# CO freeze-out temperature in a quenched exhaust

## Result

A parcel of lean exhaust cools at the rate $q=-dT/dt>0$. Its CO relaxes linearly towards equilibrium with a time $\tau_c(T)$ that lengthens as the temperature falls. The CO leaves equilibrium near the freeze-out temperature $T_f$ given by

$$\tau_c(T_f)=\frac{R\,T_f^2}{\Delta H\,q}. \tag{1}$$

Here $R$ is the gas constant and $\Delta H>0$ is the magnitude of the enthalpy of $\mathrm{CO}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{CO_2}$. The ratio left at the end of cooling is

$$\left(\frac{\mathrm{CO}}{\mathrm{CO_2}}\right)_\infty=\frac{C(n)}{K(T_f)\sqrt{p}},\qquad C(n)=\frac{\Gamma(1+n)}{n^n},\qquad n=\frac{\Delta H}{E}. \tag{2}$$

$K$ is the equilibrium constant of that reaction, $p$ is the oxygen partial pressure divided by the standard pressure used in $K$, $E>0$ is the activation energy of the rate $1/\tau_c$, and $\Gamma$ is the gamma function.

Equation (2) holds for a parcel that starts in equilibrium far above $T_f$ and cools with $1/T$ linear in time, $q$ being the rate at $T_f$. For constant $q$ it is the leading term in $\varepsilon=RT_f/E$, and Eq. (12) gives the first correction. For $n\le2$ the factor $C$ lies within a factor of two of unity, so the remaining ratio is then about $1/[K(T_f)\sqrt p]$.

## The model

**1. Parcel.** The gas is uniform, its temperature is a prescribed function of time, and oxygen is in such excess that $p$ is constant. All carbon is CO or CO₂, and $x$ is the fraction present as CO.

**2. Small CO fraction.** We take $x\ll1$ throughout and identify $x$ with the ratio CO/CO₂.

**3. Thermodynamics.** The oxidation lowers the standard enthalpy by $\Delta H$ and the standard entropy by $\Delta S$, both constant. Then $\ln K=\Delta H/RT-\Delta S/R$. With the variable $u=E/RT$, which grows during cooling, the law of mass action gives

$$x_{\rm eq}=\frac{1}{K\sqrt p}=\frac{e^{\Delta S/R}}{\sqrt p}\,e^{-nu}. \tag{3}$$

We write $x_f=x_{\rm eq}(T_f)$, and $x_\infty$ for the final value of $x$.

**4. Kinetics.** Carbon is exchanged through $\mathrm{CO}+\mathrm{OH}\rightleftharpoons\mathrm{CO_2}+\mathrm{H}$, with rate coefficients $k_+$ and $k_-$, so that

$$\frac{dx}{dt}=-k_+[\mathrm{OH}]\,x+k_-[\mathrm H]\,(1-x).$$

The radicals H and OH are taken to stay in equilibrium with water and oxygen. Their concentrations are then independent of $x$, and by detailed balance the right side vanishes at $x_{\rm eq}$. Hence

$$\frac{dx}{dt}=-\frac{x-x_{\rm eq}}{\tau_c},\qquad \frac1{\tau_c}=k_+[\mathrm{OH}]+k_-[\mathrm H]. \tag{4}$$

The second term of $1/\tau_c$ divided by the first is the equilibrium ratio CO/CO₂. Premise 2 therefore reduces the rate to $k_+[\mathrm{OH}]$.

**5. Arrhenius form.** The product $k_+[\mathrm{OH}]$ is given a single activation energy $E$, which includes the temperature dependence of the OH concentration:

$$\tau_c=\frac{\tau_*}{\phi}\,e^{u}. \tag{5}$$

Here $\tau_*$ is a constant, and the constant $\phi$ is the OH concentration relative to that of a fluorine-free exhaust at the same temperature.

**6. Cooling.** By Eq. (3) the equilibrium level falls on the time scale

$$\theta=-\left(\frac{d\ln x_{\rm eq}}{dt}\right)^{-1}=\frac{RT^2}{\Delta H\,q}, \tag{6}$$

so Eq. (1) reads $\tau_c=\theta$. We use two cooling laws, each continued to $u\to\infty$, where $x_{\rm eq}$ and $1/\tau_c$ vanish. In *linear cooling*, $q$ is constant. In *reference cooling*, $1/T$ is linear in time, so $q\propto T^2$ and $\theta$ is constant.

Equation (6) is equivalent to $du/dt=1/(n\theta)$. For reference cooling, with time counted from the instant at which $\tau_c=\theta$, it follows that

$$x_{\rm eq}=x_f\,e^{-t/\theta},\qquad \tau_c=\theta\,e^{t/(n\theta)}. \tag{7}$$

## Route A: the memory integral

This route solves Eq. (4) for an arbitrary cooling curve and finds the temperature at which the surviving CO originates.

### A1. Integrate the rate equation

Let cooling run from $t_0$ to $t_e$, and define the number of relaxation times still to come,

$$s(t)=\int_t^{t_e}\frac{dt'}{\tau_c(t')}.$$

It falls from $s_0$ at the start to zero at the end. Since $ds/dt=-1/\tau_c$, Eq. (4) becomes

$$\frac{d}{dt}\left(x\,e^{-s}\right)=x_{\rm eq}\,\frac{d}{dt}e^{-s}.$$

Integrate from $t_0$ to $t_e$, and integrate the right side by parts using $dx_{\rm eq}/dt=-x_{\rm eq}/\theta$. The boundary term at $t_e$ vanishes with $x_{\rm eq}$, leaving

$$x_\infty=\left[x(t_0)-x_{\rm eq}(t_0)\right]e^{-s_0}+\int_{t_0}^{t_e}\frac{x_{\rm eq}}{\theta}\,e^{-s}\,dt. \tag{8}$$

The first term is what survives of an initial excess, and it is zero for a start in equilibrium. In the second, the equilibrium level drops by $x_{\rm eq}\,dt/\theta$ during each interval $dt$. That drop creates an excess of CO, of which the fraction $e^{-s}$ is still unburnt at the end.

### A2. Locate the largest contribution

Take a start in equilibrium at $u_0$ and substitute $dt/\theta=n\,du$:

$$x_\infty=n\int_{u_0}^{\infty}x_{\rm eq}\,e^{-s}\,du,\qquad \frac{ds}{du}=-\frac{n\theta}{\tau_c}. \tag{9}$$

The logarithmic slope of the integrand is

$$\frac{d}{du}\ln\left(x_{\rm eq}\,e^{-s}\right)=n\left(\frac{\theta}{\tau_c}-1\right).$$

The ratio $\theta/\tau_c$ is proportional to $e^{-u}$ for reference cooling and to $e^{-u}/u^2$ for linear cooling. Both decrease monotonically. For a parcel that starts with $\tau_c<\theta$, the integrand therefore has a single maximum, at $\tau_c=\theta$. This is Eq. (1). At higher temperatures the contribution is cut off because the excess burns away, and at lower temperatures because little equilibrium CO is left to create an excess.

### A3. Evaluate the integral

For reference cooling, Eq. (7) gives

$$s=n\,e^{-t/(n\theta)},\qquad x_{\rm eq}=x_f\left(\frac sn\right)^n.$$

Thus $n$ relaxation times remain when the parcel passes $T_f$. With $du=-ds/s$, Eq. (9) becomes

$$x_\infty=x_f\,n^{1-n}\int_0^{s_0}s^{\,n-1}e^{-s}\,ds. \tag{10}$$

For a hot start, $s_0\to\infty$, the integral is $\Gamma(n)$. Since $n\Gamma(n)=\Gamma(1+n)$, we obtain $x_\infty=x_f\,\Gamma(1+n)/n^n$, which is Eq. (2).

### A4. Correct for a constant cooling rate

Put $u_f=E/RT_f=1/\varepsilon$ and $w=u-u_f$. For linear cooling $\theta/\tau_c=e^{-w}/(1+\varepsilon w)^2$, so

$$s(w)=n\int_w^\infty\frac{e^{-w'}}{(1+\varepsilon w')^2}\,dw'. \tag{11}$$

Expand the denominator to first order in $\varepsilon$ and use $\int_w^\infty w'e^{-w'}dw'=(1+w)e^{-w}$. With $\sigma=ne^{-w}$ this gives $s=\sigma[1-2\varepsilon(1+w)]$, and hence $e^{-s}=e^{-\sigma}[1+2\varepsilon\sigma(1+w)]$ to the same order. Inserting $w=\ln n-\ln\sigma$ in Eq. (9) for a hot start,

$$x_\infty\simeq x_f\,n^{1-n}\int_0^\infty\sigma^{n-1}e^{-\sigma}\left[1+2\varepsilon\sigma\,(1+\ln n-\ln\sigma)\right]d\sigma .$$

Differentiating Euler's integral gives $\int_0^\infty\sigma^ne^{-\sigma}\ln\sigma\,d\sigma=\Gamma(1+n)\,\psi(1+n)$, where $\psi$ is the digamma function. Therefore

$$x_\infty=x_f\,C(n)\left\{1+2\varepsilon n\left[1+\ln n-\psi(1+n)\right]+O(\varepsilon^2)\right\}. \tag{12}$$

## Route B: the lag and a functional equation

This route takes reference cooling and uses no integral representation of the solution. It finds $T_f$ from the lag behind equilibrium, and it finds $C(n)$ by relating parcels with different values of $n$.

### B1. Find where the lag reaches the equilibrium level

By Eqs. (4) and (6), the excess $y=x-x_{\rm eq}$ obeys

$$\frac{dy}{dt}=\frac{x_{\rm eq}}{\theta}-\frac{y}{\tau_c}. \tag{13}$$

Balancing the two terms on the right gives the quasi-steady lag

$$\frac{y}{x_{\rm eq}}\simeq\frac{\tau_c}{\theta}.$$

For this $y$, Eq. (7) shows that the omitted derivative is $|1-1/n|\,\tau_c/\theta$ times either retained term in magnitude. The balance is therefore self-consistent while $\tau_c\ll\theta$ and $\tau_c\ll n\theta$, and there the CO follows equilibrium. The ratio of the quasi-steady lag to the equilibrium level grows during cooling and reaches 1 at $\tau_c=\theta$. This is Eq. (1).

### B2. Remove the dimensional parameters

Use the local ratio $z=n\theta/\tau_c$ as a clock. It runs from large values in the hot gas, through $z=n$ at $T_f$, to zero in the cold gas. Equation (7) gives $dz/dt=-1/\tau_c$ and $x_{\rm eq}=x_f(z/n)^n$. Writing $x=x_f\,n^{-n}F_n(z)$ turns Eq. (4) into

$$\frac{dF_n}{dz}=F_n-z^n. \tag{14}$$

Two solutions of Eq. (14) differ by a multiple of $e^z$. We express the hot start by requiring that $F_n$ grow no faster than a power of $z$ as $z\to\infty$, and call such a solution *power-bounded*. There is at most one, because $e^z$ outgrows every power. The frozen fraction is then

$$x_\infty=x_f\,n^{-n}\,G(n),\qquad G(n)=F_n(0).$$

It remains to determine the single function $G$.

### B3. Derive a recurrence

If $F_n$ solves Eq. (14), the function $z^{n+1}+(n+1)F_n$ has the derivative $(n+1)F_n$. That derivative equals the function itself minus $z^{n+1}$, so the function solves Eq. (14) with $n+1$ in place of $n$. It is also power-bounded, and uniqueness gives

$$F_{n+1}=z^{n+1}+(n+1)F_n,\qquad G(n+1)=(n+1)\,G(n). \tag{15}$$

Starting from $F_0=1$, we find $F_1=z+1$, $F_2=z^2+2z+2$, and $G(n)=n!$ for every whole number $n$.

For other $n>0$, existence follows from a limit. Take the solution that starts in equilibrium, with the value $z_0^n$ at $z_0$, and follow it to smaller $z$. It stays above $z^n$, and it rises with $z_0$ because solutions do not cross. It stays below the polynomial $1+F_N$, with whole $N>n$, whose source $1+z^N$ and starting value are both larger. It therefore converges to a power-bounded solution as $z_0\to\infty$.

### B4. Fix the values between the integers

Consider a power-bounded solution of $F'=F-f$ with a source $f(z)\ge0$. If $F$ were negative somewhere, then $F'\le F$ would drive it to $-\infty$ at least exponentially, contrary to the bound. Hence $F\ge0$. By linearity, a larger source gives a larger solution. Also $G(n)>0$, since a solution of Eq. (14) leaving $F_n(0)=0$ would be driven negative by its source.

Now let $n=\lambda a+(1-\lambda)b$, with $a,b\ge0$ and $0<\lambda<1$. For any $c>0$, the weighted inequality between the geometric and arithmetic means gives

$$z^n\le\lambda\,c^{1-\lambda}z^a+(1-\lambda)\,c^{-\lambda}z^b.$$

The solutions are ordered like their sources, so at $z=0$

$$G(n)\le\lambda\,c^{1-\lambda}G(a)+(1-\lambda)\,c^{-\lambda}G(b).$$

Choosing $c=G(b)/G(a)$ yields

$$G(n)\le G(a)^{\lambda}\,G(b)^{1-\lambda}, \tag{16}$$

which says that $\ln G$ is convex.

The Bohr–Mollerup theorem states that a positive function $g$ on $n>0$ with $g(1)=1$, $g(n+1)=n\,g(n)$ and convex $\ln g$ is the gamma function. Take $g(n)=G(n)/n$. Equation (15) supplies the first two conditions. Equation (16) and the convexity of $-\ln n$ supply the third. Thus $G(n)=n\Gamma(n)=\Gamma(1+n)$, and

$$x_\infty=x_f\,\frac{\Gamma(1+n)}{n^n},$$

which is again Eq. (2).

## Consequences

### Size of the prefactor

The factor $C$ tends to 1 as $n\to0$, and $C(1)=1$, $C(2)=1/2$, $C(3)=2/9$. Its logarithm is concave, because

$$\frac{d^2\ln C}{dn^2}=\sum_{k=1}^\infty\frac1{(n+k)^2}-\frac1n<0,$$

the sum being smaller than the corresponding integral from $k=0$. The single maximum is $C=$ 1.29 at $n=$ 0.32. For $0<n\le2$, the factor therefore lies between 1/2 and 1.29.

For large $n$, Stirling's formula gives $C\simeq\sqrt{2\pi n}\,e^{-n}$, and the equilibrium value at $T_f$ overestimates the remainder. At $n=5$ the factor is 0.0384.

CO continues to burn below $T_f$. For $n=2$, the polynomial $F_2$ gives $x=\tfrac52x_f$ at $T_f$, where $z=2$, and $x=\tfrac12x_f$ at the end. The CO falls by a further factor of five after passing the freeze-out temperature.

### Explicit freeze-out temperature

Insert Eq. (5) and $T=E/Ru$ in Eq. (1). The condition becomes $u_f^2e^{u_f}=D$, with the solution

$$T_f=\frac{E}{2R\,W\!\left(\tfrac12\sqrt D\right)},\qquad D=\frac{\phi\,E}{n\,R\,q\,\tau_*}, \tag{17}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=$ its argument. Differentiating $u_f+2\ln u_f=\ln D$ and using $x_f\propto e^{-nu_f}$ gives

$$\frac{d\ln x_f}{d\ln(q/\phi)}=\frac{n}{1+2\varepsilon}. \tag{18}$$

A faster quench and a lower OH level thus both raise $T_f$ and $x_f$.

### A model CHF₃ flame

Let a flame burn $m<2$ moles of CHF₃ per mole of methane. The model converts all fluorine to HF and gives HF no further kinetic role:

$$\mathrm{CH_4}+m\,\mathrm{CHF_3}+\left(2+\tfrac m2\right)\mathrm{O_2}\to(1+m)\,\mathrm{CO_2}+3m\,\mathrm{HF}+(2-m)\,\mathrm{H_2O}.$$

We compare exhausts at equal total pressure, equal $p$ and equal total amount of gas per mole of methane, with the oxygen and diluent feeds adjusted accordingly. The water pressure is then proportional to $2-m$. Mass action for $\tfrac12\mathrm{H_2O}+\tfrac14\mathrm{O_2}\rightleftharpoons\mathrm{OH}$ makes the OH concentration proportional to the square root of the water pressure, so

$$\phi=\sqrt{1-m/2}. \tag{19}$$

Hydrogen bound in HF thus lowers the OH level and lengthens $\tau_c$, while Eq. (3) is unchanged.

The assumed parameters of the model are $\Delta H=$ 280 kJ/mol, $\Delta S=$ 85 J/(mol K), $E=$ 160 kJ/mol, and $\tau_c=$ 2 ms at 1500 K for $\phi=1$. All numbers below are results of this model. They give $n=$ 1.75 and $C=$ 0.604.

The exhaust has $p=$ 0.05, starts in equilibrium at 2000 K and cools linearly at 20000 K/s. The last column of the table is a numerical quadrature of Eq. (9) with the unexpanded Eq. (11). The last four columns are CO/CO₂ ratios in parts per million.

| $m$ | HF/H₂O | $\phi$ | $T_f$ (K) | $x_f$ | Eq. (2) | Eq. (12) | Quadrature |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 1 | 1450 | 10.0 | 6.07 | 7.25 | 7.08 |
| 1.5 | 9 | 0.500 | 1518 | 28.7 | 17.4 | 20.9 | 20.4 |
| 1.9 | 57 | 0.224 | 1606 | 96.5 | 58.3 | 70.9 | 68.9 |

The equilibrium ratio at the start is 0.0060, consistent with premise 2. The smallest $s_0$ among the three cases is 24, so Eq. (8) suppresses any initial excess by a factor of 3 × 10⁻¹¹ or less. Equation (12) differs from the quadrature by at most 2.9 %.

From the first row to the last, $T_f$ rises by 156 K and the remaining CO/CO₂ rises by a factor of 9.73. The exponent in Eq. (18) is 1.52 for the first row.

The plot below follows the solution of Eq. (4) for the three exhausts, with $p=$ 0.05, as they cool from right to left at 20000 K/s from equilibrium at 2000 K; the vertical lines mark $T_f$ for the first and last rows. Each exhaust tracks $x_{\rm eq}$ while hot, and the one with the most fluorine falls behind at the highest temperature. The CO continues to burn below $T_f$ and then levels off towards the value in the last column of the table, while $x_{\rm eq}$ keeps falling.

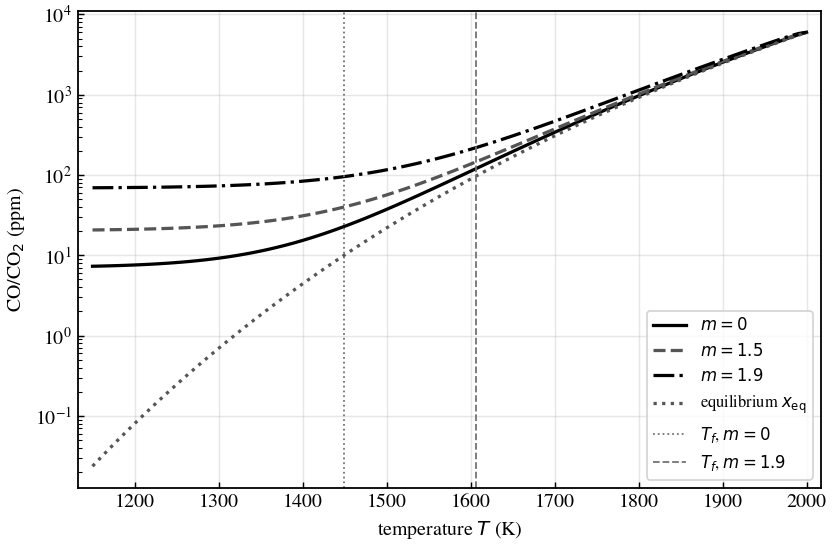

For linear cooling, Eq. (4) reads $dx/dT=(x-x_{\rm eq})/(q\tau_c)$, in which $q$ and $\phi$ enter as the ratio $q/\phi$. The exhaust of the last row therefore regains the fluorine-free CO/CO₂ ratio if it is cooled at 4470 K/s.

## What each route assumes

**Both routes** start from the linear law (4). It requires a uniform parcel with a prescribed temperature, and concentrations of O₂, H and OH that do not depend on $x$. Both need constant $\Delta H$ and $E$ to describe the chemistry by one exponent $n$. Both identify $x$ with CO/CO₂ and continue the cooling until the reaction has stopped.

**Route A** adds its assumptions in stages.

- Equation (8) needs a finite $s_0$ and a vanishing final $x_{\rm eq}$. It holds for any initial CO level and any monotonic cooling curve, and it does not use the Arrhenius form.
- The identification of $T_f$ with the largest contribution needs $\theta/\tau_c$ to fall monotonically through 1.
- Equation (10) needs reference cooling, the Arrhenius form and a start in equilibrium.
- Equation (2) needs $s_0\to\infty$. A finite start lowers it by the fraction $\Gamma(n,s_0)/\Gamma(n)$, where $\Gamma(n,s_0)$ is the upper incomplete gamma function. For the model's $n$ and $s_0=$ 10, this fraction is 3.0 × 10⁻⁴.
- Equation (12) replaces reference cooling by linear cooling and needs $\varepsilon\ll1$ at fixed $n$.

**Route B** makes its assumptions at the outset.

- It needs constant $\theta$ and $n$ along the whole path, because the recurrence (15) rests on the source being a pure power of $z$.
- It replaces the initial condition by the power bound, which describes a start at $z_0\to\infty$.
- It uses the quasi-steady balance, self-consistent for $\tau_c\ll\theta$ and $\tau_c\ll n\theta$, to identify $T_f$. The calculation of $G(n)$ does not use that balance.
- For whole $n$ the recurrence suffices. For other $n$ it also needs the ordering of solutions and the Bohr–Mollerup theorem.

For reference cooling with a hot start, both sets of assumptions hold. The local clock $z$ of Route B then equals the integral $s$ of Route A, and the solution along the whole path is $F_n(z)=e^z\,\Gamma(1+n,z)$. This function is power-bounded, satisfies Eq. (14), and takes the value $\Gamma(1+n)$ at $z=0$.